# The peak temperature under a fast scanned laser line

Dear colleague,

The peak surface temperature rise under your scanned line follows from the dwell time alone, once the absorbed irradiance and the wafer's thermal properties are fixed and the scan is fast enough. With beam width $L$, scan speed $v$, dwell time $t_d=L/v$, absorptance $A$, irradiance $I$, conductivity $k$ and diffusivity $D$, the law is

$$\Delta T_{\rm peak}\simeq\theta_0,\qquad \theta_0=\frac{2AI}{k}\sqrt{\frac{D\,t_d}{\pi}},\qquad P\equiv\frac{vL}{D}\to\infty .$$

The sign $\simeq$ means that the ratio of the two sides tends to 1. The derivation below also shows where the peak sits: inside the beam, at a distance from the trailing edge that vanishes relative to $L$ in the same limit.

## Premises

1. The wafer is a half-space $z\ge 0$, initially at uniform temperature, with constant $k$ and constant heat capacity per volume $C$, so $D=k/C$.
2. The line is infinitely long. Across its width $L$ the irradiance $I$, measured as power per area of the wafer surface, is uniform; outside it is zero.
3. The absorbed flux $AI$ is released at $z=0$, with constant $A$. The surface loses no heat.
4. The beam has moved at constant $v$ for so long that the temperature is steady in the beam's frame.

Let $X$ be the distance behind the leading edge. The beam covers $0<X<L$, the trailing edge is $X=L$, and the wafer material moves towards larger $X$ at speed $v$.

## Step 1: one line of heat

Release heat $q$ per unit length along a line on the surface. After a time $\tau$ the temperature rise at distance $r$ from that line is

$$\frac{q}{2\pi k\tau}\,e^{-r^2/4D\tau}.$$

This function satisfies the heat equation, and its normal derivative vanishes at $z=0$. Its heat content, integrated over the half-plane with area element $\pi r\,dr$, is

$$C\int_0^\infty \frac{q}{2\pi k\tau}e^{-r^2/4D\tau}\,\pi r\,dr=\frac{CDq}{k}=q .$$

The prefactor is therefore correct.

## Step 2: sum over the beam's past

The heat equation is linear, so contributions add. Heat released a time $\tau$ ago at beam coordinate $X'$ now sits around $X'+v\tau$. Its amount per unit length is $AI\,dX'\,d\tau$. The surface rise is thus

$$\theta(X)=\frac{AI}{2\pi k}\int_0^L dX'\int_0^\infty\frac{d\tau}{\tau}\exp\!\left[-\frac{(X-X'-v\tau)^2}{4D\tau}\right].$$

Put $w=v(X-X')/2D$. Expanding the square turns the exponent into

$$w-\frac{(X-X')^2}{4D\tau}-\frac{v^2\tau}{4D}.$$

With $t=v^2\tau/4D$ the time integral becomes a standard representation of the modified Bessel function $K_0$:

$$\int_0^\infty\frac{dt}{t}\,e^{-t-w^2/4t}=2K_0(|w|).$$

Since $dX'=-(2D/v)\,dw$, reversing the limits gives

$$\theta(X)=\frac{2AID}{\pi k v}\int_{v(X-L)/2D}^{vX/2D} g(w)\,dw,\qquad g(w)=e^wK_0(|w|).$$

Divide by $\theta_0$ and write $s=X/L$. Because $\theta_0=(2AI/k)\sqrt{DL/\pi v}$, the ratio depends on $s$ and $P$ alone:

$$G(s)=\frac{\theta}{\theta_0}=\frac{1}{\sqrt{\pi P}}\int_{P(s-1)/2}^{Ps/2}g(w)\,dw .$$

## Step 3: locate the peak

For $w>0$, $g'=e^w(K_0-K_1)<0$, because $K_\nu(w)=\int_0^\infty e^{-w\cosh t}\cosh(\nu t)\,dt$ gives $K_1>K_0$. For $w<0$, both factors of $g=e^{-|w|}K_0(|w|)$ grow as $w$ rises towards zero. So $g$ rises up to $w=0$, where it has an integrable logarithmic singularity, and falls afterwards.

The slope $dG/ds$ has the sign of $g(Ps/2)-g(P(s-1)/2)$. This gives three cases:

- Ahead of the beam, $s<0$, both arguments are negative and the slope is positive.
- Behind the beam, $s>1$, both arguments are positive and the slope is negative.
- Inside the beam, the first term falls from infinity to a finite value, while the second rises from a finite value to infinity. The slope changes sign once.

There is therefore one peak, strictly inside the beam. Let $\delta$ be its distance from the trailing edge, and $y=v\delta/2D$. The peak condition is

$$e^{-y}K_0(y)=g(P/2-y).$$

Now bound $y$. Since $g$ falls for positive argument, the right side exceeds $g(P/2)$. If $y\ge1$, the same property gives $e^yK_0(y)\le eK_0(1)$, so the left side is at most $e^{-2y}\,eK_0(1)$. Hence

$$y<\frac12\ln\frac{eK_0(1)}{g(P/2)}\qquad (y\ge 1).$$

For large $x$, $e^xK_\nu(x)\sqrt{2x/\pi}\to1$, so $g(P/2)\sqrt{P/\pi}\to1$. Thus $y$ grows no faster than $\tfrac14\ln P$ plus a constant, and

$$\frac{\delta}{L}=\frac{2y}{P}\to0 .$$

In the fast-scan limit the peak position, measured in beam widths, reaches the trailing edge.

## Step 4: find its height

At the trailing edge, $s=1$, we need the integral of $g$ from 0 to $P/2$. The Bessel derivatives $K_0'=-K_1$ and $K_1'=-K_0-K_1/x$ give

$$\frac{d}{dx}\Big\{xe^x[K_0(x)+K_1(x)]\Big\}=e^xK_0(x).$$

The expression in braces tends to 1 as $x\to0$, because $xK_1(x)\to1$ and $xK_0(x)\to0$. Therefore

$$G(1)=\frac{1}{\sqrt{\pi P}}\left\{\frac P2e^{P/2}\left[K_0\!\left(\frac P2\right)+K_1\!\left(\frac P2\right)\right]-1\right\}.$$

By the large-argument form, the first term in braces divided by $\sqrt{\pi P}$ tends to 1, and the second contributes $-1/\sqrt{\pi P}\to0$. Hence $G(1)\to1$.

The peak itself is higher than the edge, by a bounded amount. Split its integral at $w=0$:

$$\sqrt{\pi P}\,G_{\rm peak}=\int_0^{P/2-y}g(w)\,dw+\int_0^y e^{-w}K_0(w)\,dw .$$

The first integral is smaller than the one from 0 to $P/2$. For the second, the same Bessel derivatives give

$$\int_0^y e^{-w}K_0(w)\,dw=1+ye^{-y}[K_0(y)-K_1(y)]<1 .$$

It follows that

$$G(1)<G_{\rm peak}<G(1)+\frac1{\sqrt{\pi P}} .$$

Both bounds tend to 1, so $G_{\rm peak}\to1$. This proves the law.

The limit has a direct reading. If a surface point receives the flux $AI$ for a time $t_d$ and heat flows along $z$ alone, the planar heat kernel gives

$$\int_0^{t_d}\frac{AI}{C\sqrt{\pi D\tau}}\,d\tau=\frac{2AI}{k}\sqrt{\frac{Dt_d}{\pi}},$$

which is $\theta_0$. At fixed $AI$, four times the dwell therefore doubles the limiting rise.

## Your silicon wafer under the CO₂ line

Take a low-power pass at a wavelength of 10600 nm, with a dwell of 0.3 ms, a line width of 1.5 mm and an irradiance of 2000 W/cm². The speed is then 5 m/s.

The photon energy is 0.117 eV, below the silicon gap of 1.12 eV (compiled value, Wing 2021), so a single photon cannot lift an electron across the gap. The model places the absorption in an assumed surface layer of zero thickness, with an assumed absorptance of 0.5.

For the conductivity I use 130 W/(m K) (compiled value, Ioffe Institute), held constant, and for the heat capacity per volume an assumed 1.7 × 10⁶ J/(m³ K). These give:

| Quantity | Value |
|---|---|
| diffusivity $D$ | 0.765 cm²/s |
| diffusion length $\sqrt{Dt_d}$ | 0.151 mm |
| scan parameter $P=vL/D$ | 98.1 |
| peak rise from the law, $\theta_0$ | 13.1 K |
| peak rise from the full integral, $G_{\rm peak}\theta_0$ | 13.0 K |
| rise at the trailing edge, $G(1)\theta_0$ | 12.4 K |
| distance $\delta$ of the peak from the trailing edge | 0.0287 mm |

For this model wafer, the square-root law exceeds the full steady solution by 1.2 percent. The scan parameter can also be written $P=L^2/(Dt_d)$. At your fixed dwell, a wider line scanned proportionally faster therefore brings the model closer to the limit, while $\theta_0$ stays the same at the same irradiance.

The plot below shows this approach for your wafer, with the dwell held at 0.3 ms and the irradiance at 2000 W/cm², so that the speed grows in proportion to the line width. Both the peak rise and the rise at the trailing edge climb towards the constant $\theta_0$ as the line widens, and the peak lies closer to it throughout.

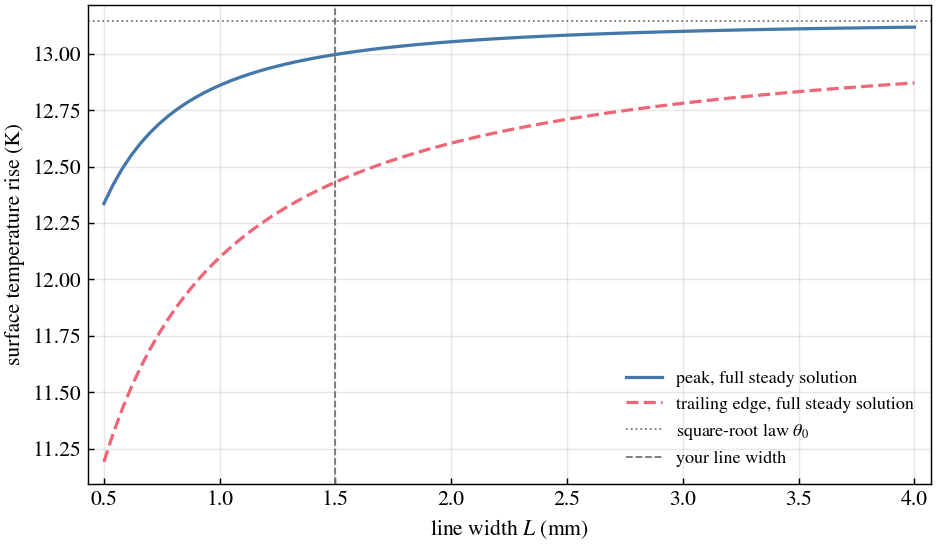

